# False neighbours: accidental adjacent pairs in a multiple-cell upset test

A particle that flips several neighbouring memory cells causes a multiple-cell upset. Two separate particles can imitate it: each flips one cell, and the two cells happen to be adjacent. The problems below find the expected number of such false pairs. At each **Predict** line, stop and write down an answer before reading on.

**Premises and conventions**

- The array has $N$ cells, and adjacency refers to their physical positions. It is mutual: if A is adjacent to B, then B is adjacent to A.
- Between two readouts, $n$ particles each strike one cell and flip it. The strikes are independent, and every cell is equally likely to be struck.
- No cell is struck twice in the interval, so a readout shows $n$ different upset cells, with $2 \le n \le N$. All probabilities below are conditional on this.
- $X$ is the number of unordered pairs of upset cells that are adjacent. Three upset cells in a row therefore count as two pairs.

## Problem 1: Two named cells

Choose two different cells A and B before the test. What is the probability that both are upset at the readout?

**Predict:** is it $(n/N)^2$, or something smaller?

### Solution

Before the condition is applied, every ordered list of $n$ different struck cells has the same probability, $N^{-n}$. Each set of $n$ cells corresponds to $n!$ such lists. Given that no cell is struck twice, all $\binom{N}{n}$ sets are therefore equally likely.

A set that contains A and B is completed by choosing $n-2$ cells from the other $N-2$. Hence

$$
p_2=\frac{\binom{N-2}{n-2}}{\binom{N}{n}}=\frac{n(n-1)}{N(N-1)} .
$$

The same result follows in two steps. Cell A is upset with probability $n/N$. Given that, the other $n-1$ upsets lie among $N-1$ cells, so B is upset with probability $(n-1)/(N-1)$. For $n<N$ this second factor is smaller than $n/N$, so $p_2$ is smaller than $(n/N)^2$.

**Predict the next step:** $p_2$ applies to one pair of cells. What must be counted before it can be used for the whole array?

## Problem 2: How many adjacent pairs does the array contain?

Neglect edges by giving every cell exactly $k$ adjacent cells. Find the number $M$ of unordered adjacent pairs in the array, whether upset or not.

**Predict:** is it $kN$ or $kN/2$?

### Solution

Go through the cells and list the $k$ neighbours of each. The list has $kN$ entries. The pair {A, B} appears twice, once under A and once under B. Therefore

$$
M=\frac{kN}{2}.
$$

A rectangular grid meets the premise with $k=4$ if adjacent cells share a side, opposite edges are joined, and there are at least three rows and three columns. A grid of 5 by 5 cells joined in this way has $4\cdot 25/2=50$ adjacent pairs.

**Predict the next step:** two adjacent pairs can share a cell, so their upsets need not be independent events. Does this prevent us from adding their probabilities to get the mean of $X$?

## Problem 3: The expected number of false pairs

Combine the two results to find $\langle X\rangle$. Check it on a ring of four cells with three upsets.

### Solution

Number the adjacent pairs $1,\dots,M$. Let $I_s=1$ if both cells of pair $s$ are upset, and $I_s=0$ otherwise. Then $X=\sum_s I_s$. The mean of a sum is the sum of the means, whether or not the terms are independent. Each term has mean $p_2$, so

$$
\langle X\rangle=M\,p_2=\frac{kN}{2}\,\frac{n(n-1)}{N(N-1)},
$$

$$
\boxed{\langle X\rangle=\frac{n(n-1)\,k}{2(N-1)}}
$$

On a ring of four cells, $k=2$. Any three upset cells form an unbroken row, which contains two adjacent pairs. The formula gives $3\cdot2\cdot2/(2\cdot3)=2$, as it must.

The denominator contains $N-1$ because the second cell of a pair cannot coincide with the first. With $n=2$ the formula becomes $k/(N-1)$: of the $N-1$ places left for the second upset, $k$ are adjacent to the first.

**Predict the next step:** a real rectangle has edges. Do they raise or lower the expected number?

## Problem 4: Putting the edges back

An array has $r$ rows and $c$ columns, with $N=rc$. Cells are adjacent if they share a side, and opposite edges are no longer joined. By what factor does $\langle X\rangle$ change from its value for $k=4$?

### Solution

Problem 1 made no use of the array's shape, so $p_2$ stays the same. Only the count of adjacent pairs changes. Each row contains $c-1$ horizontal pairs and each column contains $r-1$ vertical pairs:

$$
M_{\text{open}}=r(c-1)+c(r-1)=2rc-r-c .
$$

Without edges, $M=2rc$. The factor is therefore

$$
\frac{\langle X\rangle_{\text{open}}}{\langle X\rangle}
=\frac{M_{\text{open}}}{M}
=1-\frac12\left(\frac1r+\frac1c\right).
$$

Edges lower the expected number, because cells on the boundary have fewer neighbours.

**Predict the next step:** suppose the same $n$ upsets are spread evenly over $m$ readouts. Does the total number of false pairs fall by the factor $m$, by less, or by more?

## Problem 5: Reading more often

Each of $m$ readouts finds $n/m$ upset cells, where $m>1$ and $n/m$ is a whole number of at least 2. Every readout restores the flipped cells, and pairs are counted only within one readout. The premises hold in each interval. Find the total expected number of false pairs relative to a single readout with $n$ upsets.

### Solution

Apply the boxed result to each interval with $n/m$ in place of $n$, then add the $m$ equal means:

$$
\langle X\rangle_m
=m\,\frac{(n/m)(n/m-1)\,k}{2(N-1)}
=\frac{n(n/m-1)\,k}{2(N-1)} .
$$

Division by the single-readout value gives

$$
\frac{\langle X\rangle_m}{\langle X\rangle}
=\frac{n/m-1}{n-1}
=\frac{1}{m}\,\frac{n-m}{n-1}.
$$

Since $m>1$, the last fraction is less than 1. The total falls by more than the factor $m$.

**Predict the next step:** for 50 upsets in a 256 kbit array, would you expect several false pairs per test, about one, or far fewer than one?

## Problem 6: The test array

A test array stores 256 kbit, with one bit per cell and 1 kbit $=2^{10}$ bits. One readout shows 50 upset cells, all from independent single-cell upsets, and $k=4$.

1. Find the expected number of false adjacent pairs, neglecting edges.
2. Bound the probability that the readout shows at least one false pair.
3. Find the effect of the edges for an assumed layout of 512 rows and 512 columns.
4. Find the total expected number if the same upsets are spread evenly over 5 readouts.

### Solution

**1. Expected number.** The array has $N=2^{18}$ cells, which is 262144. The boxed result reads

$$
\langle X\rangle=\frac{n(n-1)\cdot4}{2(N-1)}=\frac{2n(n-1)}{N-1}.
$$

With $n$ equal to 50, the expected number is **0.0187 false adjacent pairs**. Equivalently, one false pair is expected in total over about 53.5 such tests.

**2. Probability of at least one.** $X$ is a non-negative whole number, so the indicator of the event $X\ge1$ never exceeds $X$. Taking means gives

$$
P(X\ge1)\le\langle X\rangle .
$$

The probability is at most 1.87 percent.

**3. Edges.** Problem 4 gives a reduction of 0.195 percent for the assumed layout. The expected number changes from 0.01869 to 0.01866.

**4. More readouts.** Each readout now shows 10 upset cells. Problem 5 gives a total of 0.00343 expected false pairs, which is 0.184 times the single-readout value.

The plot below shows the expected number of false pairs against the total number of upsets $n$, for one readout and for 5 readouts, with the array fixed at 256 kbit, $k=4$ and edges neglected. With a single readout, the expected number reaches one only near 360 upsets, far to the right of the test value. The two curves are furthest apart at small $n$, and their ratio approaches the factor $m$ as $n$ grows.

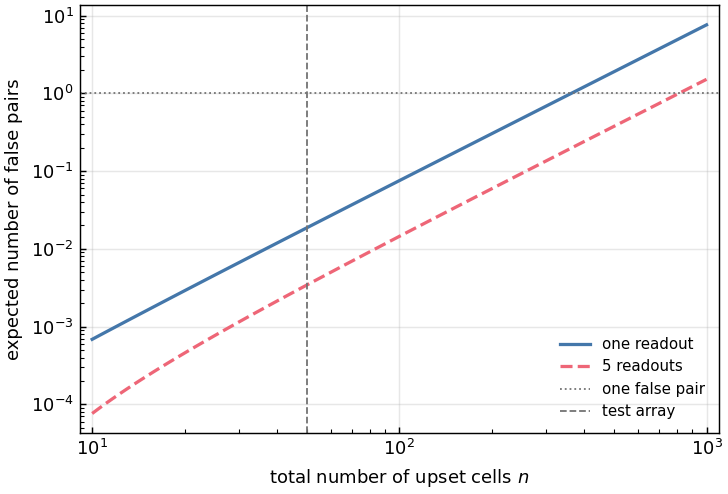

